SURFACE DEPLETION OF A POLARISATION-DOPED GRADED LAYER

A Ga-polar layer whose composition rises linearly from GaN at its base to AlGaN at its surface contains a uniform positive bound charge. Electrons neutralise this charge in the interior, and a surface barrier removes them from a region of width w under the surface. The derivation below finds the electron density n, the width w and the layer thickness L that a neutral electron slab requires.

At each stop marked PREDICT, write down your own answer before reading on.

1. CONVENTIONS AND PREMISES

The z axis points upward along the c axis of the crystal, from the base at z = 0 to the surface at z = L. All quantities depend on z alone. The elementary charge is q > 0, so an electron carries −q. The electrostatic potential is ψ, and the field is F = −dψ/dz, positive when it points upward.

P(z) denotes the z component of the polarisation at zero field, spontaneous plus piezoelectric. The polarisation induced by the field is contained in the permittivity ε = ε_r ε₀. "Charge" below means free charge plus the bound charge due to P, so Gauss's law reads d(εF)/dz = ρ.

The premises are:

(a) P is linear in composition, and composition is linear in z. For the Ga-polar layer, P falls as the Al content rises:
    P(z) = P(0) − σ z/L, with σ > 0.
    Here σ is the total fall of P across the layer, a charge per area.

(b) The conduction-band edge is linear in composition:
    E_c(z) = −qψ(z) + ΔE z/L + constant, with ΔE > 0.
    ΔE is the rise of the edge from base to surface that composition alone would cause.

(c) ε and the effective density of conduction-band states are the same at every depth in the layer.

(d) The layer contains no dopants, charged traps or holes. It is in thermal equilibrium, so the Fermi level E_F is constant. The local electron density is one increasing function of E_F − E_c, the same function at every depth.

(e) The depletion approximation holds: the electron density is zero between z = L − w and the surface, and the layer is neutral below z = L − w.

(f) The surface holds the conduction-band edge at a height qφ_b above its value in the neutral slab, with φ_b > 0.

(g) P is continuous at z = 0. Any net charge gathered at the base is represented by a sheet at z = 0, and the field in the GaN just below that sheet is zero.

Premise (f) fixes the meaning of φ_b: it is the total band bending. If the surface barrier is given instead as Φ_s = E_c(L) − E_F, and the neutral slab has E_c − E_F = ζ, then qφ_b = Φ_s − ζ.

2. THE BOUND CHARGE

PREDICT: Does a polarisation that falls on the way up leave positive or negative charge behind?

The bound charge density is minus the divergence of the polarisation. With P depending on z alone,

    ρ_b = −dP/dz = σ/L.     (1)

The charge is positive, and it is uniform because P is linear. Its integral over the layer is (σ/L) L = σ per area. By premise (g), P does not jump at the base, so no bound sheet charge sits there.

3. THE ELECTRON DENSITY

In a neutral slab the electrons cancel the bound charge:

    σ/L − qn = 0, hence n = σ/(qL).     (2)

Neutrality was imposed here, so it must be checked against Gauss's law. The check also supplies the field in the slab, which the next section needs.

PREDICT: The composition changes throughout the neutral slab. Is the conduction-band edge sloped or flat there?

It is flat. By (2) the electron density is uniform. By premise (d) a uniform density requires a uniform E_F − E_c, and E_F is constant, so E_c is constant as well.

Now differentiate premise (b) and divide by q. Since −dψ/dz = F,

    (1/q) dE_c/dz = F + g, where g = ΔE/(qL).     (3)

The quantity g is the band-edge grade expressed as a field. Setting the left side to zero gives

    F = −g in the neutral slab.     (4)

The electric field therefore points downward and pushes electrons upward. This push balances the downward push of the composition grade. Because g and ε are uniform, d(εF)/dz = 0, and Gauss's law returns zero charge density. The neutral slab is thus a consistent solution.

4. THE FIELD IN THE DEPLETED REGION

Above the depletion edge z_d = L − w there are no electrons, so the charge density is the bound charge alone, σ/L = qn.

PREDICT: Which value must the electric field take at z_d: zero, or −g?

It must be −g. No premise places a sheet charge at z_d, so εF is continuous there, and (4) gives its value on the lower side. Starting from F = 0 would introduce a jump εg in εF, which is a sheet charge that the model does not contain.

Integrating Gauss's law upward from z_d gives

    F(z) = −g + qn (z − z_d)/ε for z_d ≤ z ≤ L.     (5)

Insert this into (3):

    (1/q) dE_c/dz = −g + qn (z − z_d)/ε + g = qn (z − z_d)/ε.     (6)

The grade has cancelled. The composition contributes +g to the slope of the band edge, and the field inherited from the neutral slab contributes −g. What remains is the slope produced by the uncompensated bound charge.

The second derivative shows the same fact. A term linear in z has zero second derivative, so the grade cannot alter the curvature of E_c. It could still enter through the starting slope, and the flat band edge in the neutral slab excludes that.

5. THE DEPLETION WIDTH

PREDICT: The slope in (6) grows linearly from zero. How does the band bending depend on w?

Integrate (6) from z_d to L, with the substitution s = z − z_d:

    [E_c(L) − E_c(z_d)]/q = (qn/ε) ∫₀^w s ds = qn w²/(2ε).     (7)

By premise (f) the left side is φ_b. Solving for the positive root,

    w = √[2εφ_b/(qn)].     (8)

Substituting qn = σ/L from (2) shows the dependence on the thickness of the layer:

    w = √(2εφ_b L/σ).     (9)

At fixed σ, ε and φ_b, a layer four times as thick has a depletion region twice as wide. The same total bound charge is spread over a longer distance, so the surface must empty a deeper region to obtain the same bending.

6. WHEN A NEUTRAL SLAB REMAINS

PREDICT: Both w and L grow when the layer is made thicker. Which one wins?

A neutral slab has thickness L − w, so it exists if and only if w < L. Both sides are positive, and squaring preserves the inequality:

    2εφ_b L/σ < L².

Dividing by L gives

    L > L_c, where L_c = 2εφ_b/σ.     (10)

Here φ_b is the band bending that belongs to the layer in question. In terms of L_c, equation (9) becomes w = √(L_c L), so the depleted fraction is

    w/L = √(L_c/L).     (11)

At fixed L_c this fraction falls as L rises, so thickness wins. The slab contains, per area,

    N_slab = n(L − w) = (σ/q) [1 − √(L_c/L)].     (12)

As L increases without bound, N_slab approaches σ/q, the full polarisation charge divided by q.

7. WHERE THE GRADE DOES APPEAR

The grade has dropped out of w, but it still sets the field −g in the neutral slab. That field must end on charge.

PREDICT: The field is zero just below the base and −g just above it. What is the sign of the charge at the base?

Gauss's law across z = 0 gives the sheet charge as the step in εF:

    ε(−g) − 0 = −εg.

The charge is negative. It consists of excess electrons, whose number per area is

    N_b = εg/q = εΔE/(q²L).     (13)

These electrons are additional to the slab electrons in (12).

The other end of the layer closes the account. Equation (5) at z = L gives F(L) = −g + qnw/ε. Take the field outside the surface to be zero. The net charge per area on the surface, bound and free together, is then

    Q_s = −εF(L) = εg − qnw.     (14)

Add all the charges per area: +σ from the bound charge in the volume, −qn(L − w) from the slab, −εg from the base, and εg − qnw from the surface. The two εg terms cancel, and the rest is σ − qnL, which vanishes by (2). The structure is neutral. The grade moves charge between base and surface and leaves the depletion width unchanged.

8. THE FULLY DEPLETED LAYER

Condition (10) concerns the neutral slab. The electrons at the base need a separate argument.

PREDICT: When L falls to L_c, does the base sheet vanish together with the slab?

Suppose that the layer is empty between base and surface and that a sheet of N_b electrons per area sits at z = 0. There is no neutral slab to serve as a reference, so φ_b now denotes [E_c(L) − E_c(0)]/q. The field starts at −qN_b/ε above the sheet and rises with the bound charge:

    F(z) = −qN_b/ε + σz/(εL).

Insert this into (3) and integrate from 0 to L:

    φ_b = gL − qN_b L/ε + σL/(2ε).

With gL = ΔE/q, solving for N_b gives

    N_b = σ/(2q) + εΔE/(q²L) − εφ_b/(qL).     (15)

At L = L_c the last term equals σ/(2q) and cancels the first. What remains is εΔE/(q²L), the value in (13). The sheet is therefore still present at the thickness where the slab disappears. Setting N_b > 0 in (15) shows that base electrons persist as long as

    L > 2ε(φ_b − ΔE/q)/σ.     (16)

This bound lies below L_c because ΔE > 0. The condition L > L_c is thus the condition for a neutral slab of electrons inside the graded layer, and electrons held at the base obey the weaker condition (16).

The same solution confirms (10) from the other side. From (15), the slope of the band edge just above the base is

    g − qN_b/ε = φ_b/L − σ/(2ε) = (σ/2ε)(L_c/L − 1).     (17)

For L < L_c this slope is positive. The band edge then rises all the way to the surface, as an empty layer requires. For L > L_c the slope is negative, so the band edge just inside the layer lies below its value at the occupied base. By premise (d) the electron density there would exceed the density at the base, which contradicts the supposition of an empty layer. Electrons must then enter the layer, in agreement with (10).

9. NUMERICAL ILLUSTRATION: GaN TO AlN

Consider a grade from GaN to AlN over L = 200 nm. The model uses these inputs:

• Polarisation fall, assumed: σ = 0.1 C/m².
• Surface band bending, assumed: φ_b = 2 V.
• Relative permittivity: ε_r = 9.21, the compiled value for AlN along c (Feneberg 2013), applied to the whole layer because the depleted region adjoins the AlN surface.
• Band gaps: 3.44 eV for GaN (compiled value, Wing 2021) and 6.015 eV for AlN (compiled value, Feneberg 2010).
• Share of the gap difference that falls to the conduction band, assumed: 0.7.

The results rest on the assumed parameters and belong to this model.

PREDICT: Before reading the values, use (10) to decide whether the layer keeps a neutral slab.

The threshold is L_c = 2εφ_b/σ = 3.26 nm. The layer is thicker than this, so a neutral slab remains.

The electron density from (2) is

    n = σ/(qL) = 3.12 × 10¹⁸ cm⁻³.

The depletion width from (8) is

    w = √[2εφ_b/(qn)] = 25.5 nm,

which is a fraction w/L = 0.128 of the layer. The neutral slab is 174 nm thick and holds N_slab = 5.44 × 10¹³ cm⁻² electrons, out of σ/q = 6.24 × 10¹³ cm⁻².

The conduction-band edge rises by ΔE = 1.80 eV through composition, so the grade is g = 9.01 MV/m. It enters neither n nor w. It places N_b = 4.59 × 10¹¹ cm⁻² excess electrons at the base, fewer than the slab holds.

The cancellation of the grade in (6) is plotted for this layer, with L = 200 nm, σ = 0.1 C/m², φ_b = 2 V and ε_r = 9.21 held fixed: the band edge E_c is the sum of the composition part ΔE z/L and the electrostatic part −qψ, all measured from their values at the base. Below z_d the two parts have opposite slopes and E_c is flat. Above z_d the bound charge bends −qψ upward, and E_c rises as a parabola to qφ_b at the surface.

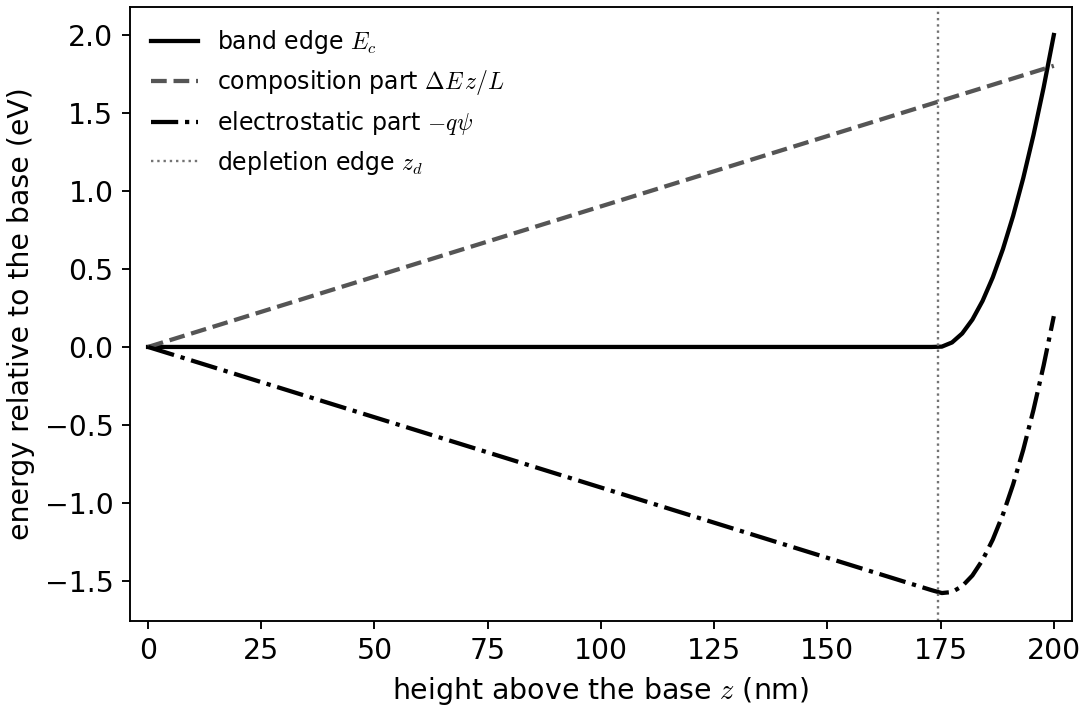

The choice of permittivity can be tested within the model. With the compiled GaN value along c, ε_r = 10.4 (Ioffe Institute), applied to the whole layer instead, the width becomes 27.1 nm. The neutral slab remains with either choice.